MARGIN COMMENTS ON THE DOMAIN FRACTION OF A c/a/c/a FILM

The lines commented on

A thick tetragonal ferroelectric film on a square substrate splits into c domains, polarised along the film normal x₃, and a domains, polarised along the in-plane axis x₁. In equilibrium the a domains fill the volume fraction

φ = (s₁₁ − s₁₂)(u − Q₁₂P²) / [s₁₁(Q₁₁ − Q₁₂)P²].

Both kinds of domain are present if 0 < φ < 1.

[1] At "u": from which length is the strain counted?

Strains are counted from the cubic cell of the film material, with edge a₀ at the temperature of the film. Extension and tension are positive, and strains are kept to first order. The substrate is rigid and has the square in-plane cell b × b. The film is coherent with it, so its mean in-plane strain is u = (b − a₀)/a₀ along x₁ and along x₂.

[2] At "Q₁₁, Q₁₂": two lengths hide in the formula

A stress-free cell with polarisation P is strained by Q₁₁P² along P and by Q₁₂P² across it. Its edges are therefore c = a₀(1 + Q₁₁P²) and a = a₀(1 + Q₁₂P²), with c > a. Two combinations carry the whole problem:

m = u − Q₁₂P² = (b − a)/a₀, the misfit of a c domain,
t = (Q₁₁ − Q₁₂)P² = (c − a)/a₀, the tetragonality.

The compliances s₁₁ and s₁₂ are those at fixed polarisation, referred to the cube axes and taken equal in both domains. Stability requires s₁₁ > |s₁₂|. With ν = −s₁₂/s₁₁ the result reads

φ = (1 + ν) m/t = (1 + ν)(b − a)/(c − a).

The edge a₀ has cancelled. The fraction needs three lattice parameters and one elastic ratio.

[3] At "c/a/c/a": why may the strains of the domains be averaged?

The spontaneous strain of an a domain minus that of a c domain is t·diag(1, 0, −1). Take the wall normal n = (1, 0, 1)/√2 and the vector g = (1, 0, −1)/√2. Then

t·diag(1, 0, −1) = t(n gᵀ + g nᵀ).

The right side is the symmetric part of the displacement gradient 2t g nᵀ. A jump of this form leaves the displacement continuous across the wall, so the two domains fit together without stress. The fit includes a relative rotation by the angle t about x₂.

An elastic strain that is the same in all domains can be added without spoiling this fit. Because the stiffness is the same everywhere, the stress is then uniform too. The elastic energy is a convex quadratic form, so for a given mean elastic strain the uniform state has the lowest energy. That mean is the mean total strain minus the mean spontaneous strain, which is why averages suffice.

[4] At "thick": what has been dropped?

The rotation makes the underside of the film slope by −(1 − φ)t in the a domains and by φt in the c domains. The mean slope is φ·[−(1 − φ)t] + (1 − φ)·φt = 0, but the substrate is flat under each single domain. Fitting the two together costs energy in a layer near the interface. "Thick" means here that the energy of this layer and of the walls, divided by the film volume, is dropped against the energy density of the mean strain.

[5] At "P": why no electric term?

Let the film be the ferroelectric layer of a memory capacitor. Its shorted electrodes follow the substrate lattice and are taken to screen the polarisation charge at the film faces completely. With P = (0, 0, P) in the c domains and (P, 0, 0) in the a domains, the component along n is P/√2 on both sides of a wall. The walls carry no charge, and the field in the film is zero. The magnitude P is held at its stress-free value.

[6] At "BaTiO₃ on NdScO₃": the numbers used below

For tetragonal BaTiO₃ at 300 K the compiled values listed by Wikipedia are a = 3.994 Å and c = 4.034 Å. The rest is a model. The cubic edge is assumed to be a₀ = 4.005 Å. NdScO₃ is represented by a square substrate with an assumed b = 4.007 Å. The film has an assumed Young's modulus Y = 1/s₁₁ = 125 GPa and an assumed ν = 0.3.

These values give u = 0.050 %, m = 0.325 % and t = 0.999 %. The misfit u of the cubic cell is less than a tenth of the tetragonality, which is the sense of "near zero misfit" here. The misfit m of the c domain is larger than u, because a is smaller than a₀.

[7] WRONG ATTEMPT. The following derivation contains an error, and its answer is false.

"An a domain lays its long axis in the film plane, so a larger φ lengthens the stress-free film in the plane. The substrate is square, and x₁ and x₂ are equivalent. The elastic strain is therefore

ε₁ = ε₂ = m − φt.

For equal strains the stress is σ = (m − φt)/(s₁₁ + s₁₂) along both axes, and the energy density is

w = (m − φt)²/(s₁₁ + s₁₂).

It is smallest at

φ = m/t = (b − a)/(c − a).

In the model film the a domains fill 0.325 of the volume. The energy is zero there, and the film is free of stress."

The answer 0.325 is wrong.

[8] At "free of stress": the symptom

Measure the cells along x₂. A c domain has its long edge along x₃, so its edge along x₂ is a. An a domain of this family has its long edge along x₁, so its edge along x₂ is a as well. Every cell in the film is thus 3.994 Å long in that direction when free, while the substrate demands 4.007 Å. No choice of φ changes either length.

The film is therefore stretched along x₂ by m = 0.325 % at every φ. A film with this strain has a positive elastic energy, whatever its strain along x₁. The attempt found zero energy, so it contradicts its own domain pattern.

[9] At "ε₁ = ε₂ = m − φt": the faulty line

The mean spontaneous strains of the pattern are

along x₁: Q₁₂P² + φt,
along x₂: Q₁₂P²,
along x₃: Q₁₁P² − φt.

Exchanging c for a domains moves length from x₃ to x₁ and leaves x₂ alone. The square symmetry belongs to the substrate, and the choice of a single family of a domains has broken it in the film. The faulty line let one family relax both in-plane directions. The correct pair is

ε₁ = m − φt, ε₂ = m.

[10] The mended derivation, first part: the energy

The top face is free, so σ₃ and the shear stresses on it vanish. For the two remaining stresses the elastic law is

ε₁ = s₁₁σ₁ + s₁₂σ₂,
ε₂ = s₁₂σ₁ + s₁₁σ₂.

Solved for the stresses, it gives

σ₁ = (s₁₁ε₁ − s₁₂ε₂)/(s₁₁² − s₁₂²),
σ₂ = (s₁₁ε₂ − s₁₂ε₁)/(s₁₁² − s₁₂²).

The energy density w = (σ₁ε₁ + σ₂ε₂)/2 becomes

w = [s₁₁(ε₁² + ε₂²) − 2s₁₂ε₁ε₂] / [2(s₁₁² − s₁₂²)].

[11] The mended derivation, second part: why does σ₁ vanish in a clamped film?

The substrate fixes the mean strain along x₁, and no free face normal to x₁ is used. The condition on σ₁ comes from the walls, which are free to move. The fraction enters w through ε₁ alone, and ∂w/∂ε₁ = σ₁, so

dw/dφ = σ₁ · dε₁/dφ = −tσ₁.

If σ₁ is positive, growth of the a domains lowers the energy. If it is negative, growth of the c domains does. An equilibrium with both domains present has σ₁ = 0. No such condition follows for σ₂, because ε₂ does not contain φ.

[12] The mended derivation, third part: the fraction

σ₁ = 0 means s₁₁ε₁ = s₁₂ε₂. With the strains of comment [9],

s₁₁(m − φt) = s₁₂m,
φ = (s₁₁ − s₁₂)m/(s₁₁t) = (1 + ν)m/t.

Inserting m and t gives back the formula at the head of these comments. The second derivative,

d²w/dφ² = t²s₁₁/(s₁₁² − s₁₂²),

is positive, so the stationary point is a minimum. In the model film φ = 0.422.

What remains is uniaxial tension along x₂, with σ₂ = m/s₁₁ = Ym = 406 MPa and w = m²/(2s₁₁) = 6.59 × 10⁵ J/m³.

[13] At "1 + ν": where does the extra length go?

The film is pulled along x₂ by the strain m and is free of stress along x₁ and x₃. It contracts along x₁ by νm. The a domains have to make up the misfit m and this contraction as well, together (1 + ν)m. Each unit of φ supplies t.

The same account can be kept in cell edges along x₁:

stress-free mean edge, φc + (1 − φ)a: 4.0109 Å,
lateral contraction, ν(b − a): 0.0039 Å,
difference: 4.0070 Å.

The last line equals b, as coherence with the substrate requires.

[14] The size of the error

The attempt gives 0.325, the mended derivation 0.422. The difference is νm/t = 0.0975. Relative to the correct fraction the attempt falls short by ν/(1 + ν) = 23.1 %. This relative error contains neither the misfit nor the tetragonality, so bringing u closer to zero does not remove it.

If all c domains point the same way, the mean polarisation along the film normal is (1 − φ)P. The attempt puts it too high by 16.9 %.

At the wrong fraction ε₁ is zero, but σ₁ is not:

σ₁ = νYm/(1 − ν²) = 134 MPa.

This tension drives the walls towards more a domains. The energy density at the wrong fraction is Ym²/[2(1 − ν²)] = 7.24 × 10⁵ J/m³, in place of the zero that the attempt claimed. It exceeds the true minimum by the factor 1/(1 − ν²) = 1.10.

[15] At "u" again: zero misfit does not mean zero a domains

Set u = 0, that is b = a₀. Then

φ = −(1 + ν)Q₁₂/(Q₁₁ − Q₁₂) = (1 + ν)(a₀ − a)/(c − a).

With the assumed a₀ and ν this is 0.357. The fraction vanishes at b = a, where the substrate fits the c domain, and not at b = a₀, where it fits the cubic cell.

[16] At "0 < φ < 1": the two ends

Because w is a convex parabola in φ, a formula value below 0 puts the minimum on the allowed interval at φ = 0, a film of c domains. A value above 1 puts it at φ = 1, a film of a domains. In terms of the substrate, both domains are present for

a < b < a + (c − a)/(1 + ν).

For the model film the upper end is 4.025 Å. The attempt would place it at b = c = 4.034 Å. Between these two values it predicts surviving c domains where the mended energy leaves none.

How does the fraction of a domains change as the edge b of the square substrate grows? The plot shows φ from the mended derivation and from the attempt, each held at 0 or 1 beyond its ends, for a = 3.994 Å, c = 4.034 Å and ν = 0.3. Both curves leave zero at b = a, below the marked cubic edge a₀ = 4.005 Å, but the mended one rises more steeply and reaches 1 at a smaller b.

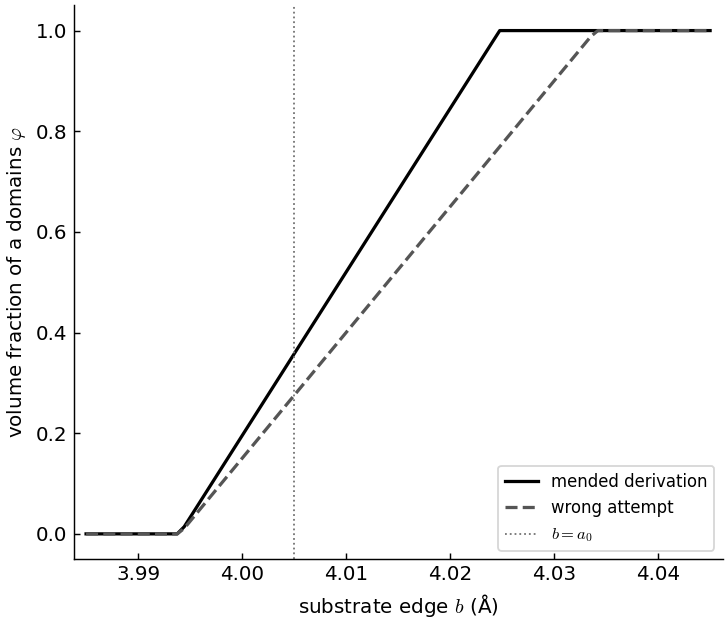

[17] At "square substrate": unequal sides show the slip at once

Let the in-plane cell be b₁ × b₂. The strains are ε₁ = (b₁ − a)/a₀ − φt and ε₂ = (b₂ − a)/a₀, and σ₁ = 0 gives

φ = [(b₁ − a) + ν(b₂ − a)]/(c − a).

For b₂ = a nothing is stretched along x₂, and the fraction is (b₁ − a)/(c − a). That is the expression of the attempt, in a situation where it holds. For b₁ = b₂ = b the factor 1 + ν returns.

[18] At "one family": what would relax both directions?

Admit a second family of a domains, polarised along x₂. Let the two families fill the fractions φ₁ and φ₂. The mean elastic strains are then m − φ₁t and m − φ₂t, and both vanish for

φ₁ = φ₂ = m/t.

The number 0.325 is thus the share of each of two families, and the total share of a domains is 2m/t = 0.650. This requires 2m/t ≤ 1, which the model film fulfils. The attempt took the condition for two families and counted one of them.

With two families the energy of the mean strain falls to zero, while one family leaves m²/(2s₁₁). The condition 0 < φ < 1 therefore states when the one-family pattern has an equilibrium with both domains present. It does not rank that pattern against others, for which the energies of walls and of local misfit between the families would have to be added.

PROBLEM

Keep the film of comment [6], but let the substrate have b₁ = 4.007 Å along x₁ and b₂ = 4.012 Å along x₂, the latter assumed. Find φ for the family polarised along x₁.

Solution. Comment [17] gives φ = [(b₁ − a) + ν(b₂ − a)]/(c − a) = 0.460. The larger stretch along x₂ increases the contraction along x₁, so the fraction is larger than on the square substrate, although b₁ has not changed.